# How the ballistic gate capacitance divides between source and drain

**The statement annotated here.** One two-dimensional subband is filled at the top of a ballistic barrier, and the gate is the sole electrode with a geometric capacitance to that point. Then

$$C_{gs}=\frac{C\,C_s}{C+C_s+C_d},\qquad C_{gd}=\frac{C\,C_d}{C+C_s+C_d},\qquad \frac{C_{gd}}{C_{gs}}=\frac{f_D}{f_S},$$

$$C_s=\frac{q^2D}{2}f_S,\qquad C_d=\frac{q^2D}{2}f_D .$$

Here $C$ is the geometric gate capacitance, $D$ the density of states of the subband, and $f_S$, $f_D$ are the source and drain Fermi functions evaluated at the subband edge. All capacitances and charges are per unit area at the barrier top.

## Comment 1, on "ballistic" and "one subband"

The elementary charge $q$ is positive, and an electron at potential $\psi$ has potential energy $-q\psi$. The premises are these.

1. Both contacts are in equilibrium at the same temperature $T$, with Fermi levels $\mu_S=-qV_S$ and $\mu_D=-qV_D$.
2. Electrons do not scatter in the channel, and tunnelling and reflection above the barrier are left out. At the barrier top, states moving towards the drain are therefore filled by the source, and states moving towards the source are filled by the drain.
3. The subband is parabolic with an isotropic in-plane mass $m$, twofold spin degeneracy and valley degeneracy $g$. Its edge follows the local potential rigidly: $E_0=-q\psi$. A constant confinement energy is absorbed in the zero of $\psi$.
4. The geometric capacitance $C$ is constant, and voltages change slowly enough for the filling to follow them.

## Comment 2, on the factor $D/2$

Per unit area of the sheet, the plane of wave vectors holds states with the density $g/(2\pi^2)$, spin included. A circle of radius $k$, with the area $\pi k^2$, therefore holds $gk^2/(2\pi)$ states per unit area of the sheet. With $k^2/2=m(E-E_0)/\hbar^2$ this number is $gm(E-E_0)/(\pi\hbar^2)$, and its derivative with respect to energy is

$$D=\frac{gm}{\pi\hbar^2}.$$

The band energy is unchanged when the wave vector component along the channel changes sign. Each direction of motion therefore owns half of the states at every energy. The source fills a density of states $D/2$, and so does the drain. Spin and valleys are already inside $D$, so the factor one half stands for direction alone.

## Comment 3, on the two populations

The source-fed density is

$$n_S=\frac D2\int_{E_0}^{\infty}\frac{dE}{1+e^{(E-\mu_S)/k_BT}} .$$

An antiderivative of the integrand is $-k_BT\ln\!\left(1+e^{-(E-\mu_S)/k_BT}\right)$. It vanishes at the upper limit, so the lower limit gives

$$n_S=\frac{Dk_BT}{2}\ln\!\left(1+e^{\eta_S}\right),\qquad \eta_S=\frac{\mu_S-E_0}{k_BT}=\frac{q(\psi-V_S)}{k_BT}.$$

The drain-fed density $n_D$ has the same form with $\eta_D=q(\psi-V_D)/k_BT$. The total is $n=n_S+n_D$.

## Comment 4, on why the occupation is taken at the subband edge

The density $n_S$ contains electrons at all energies above $E_0$, yet its derivative contains a single occupation. Differentiation gives

$$\frac{d}{d\eta}\ln(1+e^{\eta})=\frac{1}{1+e^{-\eta}},$$

and for $\eta=\eta_S$ the right side is the source Fermi function at $E=E_0$, which is $f_S$.

The reason is the constant density of states. When $\mu_S$ rises at fixed $E_0$, the change of the integral is $\int(\partial f/\partial\mu_S)\,dE=-\int(\partial f/\partial E)\,dE$. This integral of a derivative leaves the value of $f$ at the edge.

Since $n_S$ depends on $\psi$ and $V_S$ through their difference,

$$q\,dn_S=\frac{q^2D}{2}f_S\,(d\psi-dV_S)=C_s\,(d\psi-dV_S),$$

$$q\,dn_D=C_d\,(d\psi-dV_D).$$

The factor $k_BT$ in the density cancels the $1/k_BT$ from $d\eta_S$. Thus $C_s$ and $C_d$ are the two directional halves of the quantum capacitance, each weighted by its own edge occupation.

## Comment 5, on "only gate coupling"

Let $V_G$ denote the gate voltage after subtraction of the constant offset that makes $\psi=V_G$ for an empty channel. The gate charge opposite the barrier top is then

$$Q_G=C(V_G-\psi).$$

No field lines from source or drain end at this point, so the gate charge balances the electron charge:

$$C(V_G-\psi)=q\,(n_S+n_D).$$

For fixed terminal voltages the left side falls strictly with $\psi$, from $+\infty$ to $-\infty$. The right side rises strictly from zero to $+\infty$. There is exactly one solution $\psi$. Because the difference of the two sides has a nonzero slope in $\psi$, the implicit function theorem makes this solution differentiable in the three terminal voltages.

## Comment 6, on the step from filling to terminal capacitance

The differential of the charge balance is

$$C(dV_G-d\psi)=C_s(d\psi-dV_S)+C_d(d\psi-dV_D).$$

Collecting $d\psi$ gives

$$d\psi=\frac{C\,dV_G+C_s\,dV_S+C_d\,dV_D}{C+C_s+C_d}.$$

The terminal capacitances are defined with a minus sign for unlike terminals:

$$C_{gg}=\frac{\partial Q_G}{\partial V_G},\qquad C_{gs}=-\frac{\partial Q_G}{\partial V_S},\qquad C_{gd}=-\frac{\partial Q_G}{\partial V_D},$$

where each derivative keeps the other two terminal voltages fixed. At fixed $V_G$, $dQ_G=-C\,d\psi$. Hence

$$C_{gs}=C\frac{\partial\psi}{\partial V_S}=\frac{C\,C_s}{C+C_s+C_d},\qquad
C_{gd}=C\frac{\partial\psi}{\partial V_D}=\frac{C\,C_d}{C+C_s+C_d}.$$

Division cancels $C$, the common denominator and the factor $q^2D/2$. What remains is $C_{gd}/C_{gs}=f_D/f_S$.

The drain thus acts on the gate charge without any geometric capacitor to the barrier top. Raising $V_D$ lowers $\mu_D$ and removes drain-fed electrons. The potential $\psi$ rises in response, and the gate charge falls.

## Comment 7, on the sum of the two parts

For a change of $V_G$ alone,

$$C_{gg}=C\left(1-\frac{C}{C+C_s+C_d}\right)=\frac{C(C_s+C_d)}{C+C_s+C_d}=C_{gs}+C_{gd}.$$

This is also what a common shift of all three voltages requires: $\psi$ shifts by the same amount, and $Q_G$ stays unchanged. The two terminal parts therefore exhaust the gate capacitance at the barrier top. The drain's fraction of it is $f_D/(f_S+f_D)$.

## Comment 8, on which electrons the split counts

With $V_S$ and $V_D$ fixed, a gate step produces

$$q\frac{\partial n_S}{\partial V_G}=C_s\frac{\partial\psi}{\partial V_G}=C_{gs},\qquad
q\frac{\partial n_D}{\partial V_G}=C_d\frac{\partial\psi}{\partial V_G}=C_{gd}.$$

The capacitance ratio is therefore the ratio in which drain and source supply the *added* electrons. It is not the ratio of the electrons already present, $n_D/n_S$.

The two ratios can be ordered. Write $F(\eta)=\ln(1+e^\eta)$ and $f=F'$. Since $d\ln f/d\eta=1-f$,

$$\frac{d}{d\eta}\ln\frac{F}{f}=\frac fF-(1-f).$$

Now $f/(1-f)=e^\eta$, and $x>\ln(1+x)$ for $x>0$ gives $e^\eta>F$. The derivative is therefore positive, and $F/f$ increases with $\eta$. For $V_D>V_S$ one has $\eta_D<\eta_S$, so

$$\frac{n_D}{n_S}<\frac{f_D}{f_S}.$$

Splitting the capacitance in proportion to the stored populations would give the drain too small a part.

## Comment 9, on the Boltzmann factor

Let $v=q(V_D-V_S)/k_BT>0$ and $w=e^{\eta_S}$. Because $\eta_D=\eta_S-v$,

$$\frac{f_D}{f_S}=\frac{1+e^{-\eta_S}}{1+e^{v-\eta_S}}=\frac{w+1}{w+e^{v}},\qquad
\frac{d}{dw}\frac{w+1}{w+e^v}=\frac{e^v-1}{(w+e^v)^2}>0.$$

The ratio rises with $w$, from $e^{-v}$ for $w\to0$ to 1 for $w\to\infty$. At finite $w$ it satisfies

$$e^{-v}<\frac{C_{gd}}{C_{gs}}<1 .$$

The gate moves the ratio through this interval, since $\partial\psi/\partial V_G=C/(C+C_s+C_d)>0$. A more strongly filled subband has a more even split at the same drain bias. At $V_D=V_S$ the two occupations agree, and each terminal takes half of $C_{gg}$.

## Worked example, a silicon nanosheet

Take a model silicon nanosheet at 300 K with $V_S=0$ and $V_D=$ 50 mV. The gate voltage, with its offset subtracted, is 0.4 V. The sheet is 5 nm thick and has a gate above and below, each behind 1 nm of insulator. The side faces are left out.

The model has an assumed valley degeneracy of 2, an assumed in-plane mass of 0.2 free-electron masses and an assumed relative permittivity $\kappa_{ox}$ of 4 for the insulator. For silicon the compiled static dielectric constant $\kappa_{Si}=$ 11.7 is used (300 K; Ioffe Institute). The electrons are assumed to lie in the midplane, where the potential is $\psi$.

**Geometric capacitance.** By symmetry each gate carries half of $Q_G$. The voltage between gate and midplane is the drop across one insulator and half of the sheet:

$$V_G-\psi=\frac{Q_G}{2}\left(\frac{t_{ox}}{\kappa_{ox}\varepsilon_0}+\frac{t_s}{2\kappa_{Si}\varepsilon_0}\right),$$

$$\frac{C}{2}=\frac{1}{t_{ox}/(\kappa_{ox}\varepsilon_0)+t_s/(2\kappa_{Si}\varepsilon_0)} .$$

This gives $C=$ 0.0382 F/m². One directional half of the quantum capacitance at full occupation is $q^2D/2=$ 0.134 F/m².

**Potential.** With $u=q\psi/k_BT$ and $v=qV_D/k_BT$, the charge balance divided by $qDk_BT/2$ reads

$$\frac{C}{q^2D/2}\left(\frac{qV_G}{k_BT}-u\right)=\ln(1+e^{u})+\ln(1+e^{u-v}).$$

Its root is $u=$ 2.56, or $\psi=$ 66.1 mV. The electron density is 7.96 × 10¹² cm⁻².

**Split.** The edge occupations and the formulas of Comment 6 give:

| Quantity | Source | Drain |
|---|---:|---:|
| Edge occupation | 0.928 | 0.651 |
| $C_s$, $C_d$ (F/m²) | 0.124 | 0.0871 |
| $C_{gs}$, $C_{gd}$ (F/m²) | 0.0190 | 0.0133 |

The total is $C_{gg}=$ 0.0323 F/m².

**Check by finite steps.** The charge balance is solved again with $V_D$ raised and lowered by 0.1 mV, the other terminals being fixed. The resulting change of $Q_G$ gives $C_{gd}=$ 0.0133 F/m², without use of the edge occupations.

**Result.** For this model nanosheet,

$$\frac{C_{gd}}{C_{gs}}=\frac{f_D}{f_S}=$$ 0.701.

The ratio of stored populations $n_D/n_S$ is 0.400, and the Boltzmann factor $e^{-v}$ is 0.145. Both lie below the capacitance ratio, as Comments 8 and 9 require. The drain takes 41.2 percent of the gate capacitance at the barrier top.

The capacitance ratio leaves the Boltzmann factor and approaches 1 as the subband fills, while the ratio of stored populations stays below it and rises more slowly. Both ratios are plotted against the barrier-top potential $\psi$ at 300 K, with $V_S=0$ and $V_D=$ 50 mV held fixed. The vertical line marks the potential found for the nanosheet, $\psi=$ 66.1 mV.

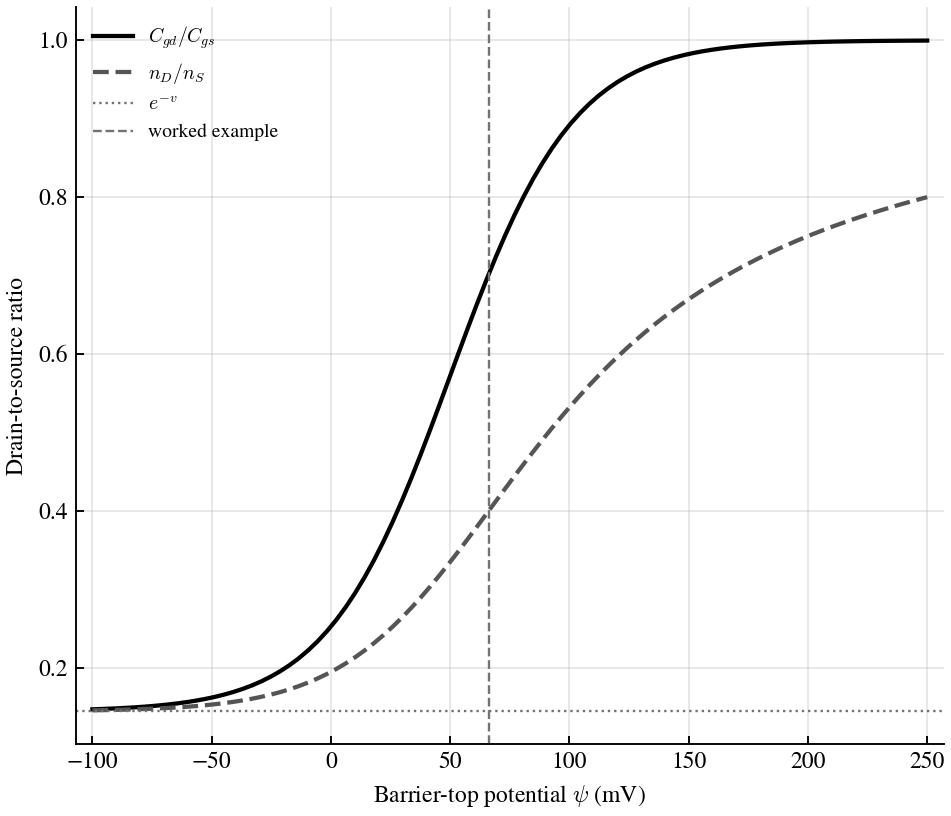

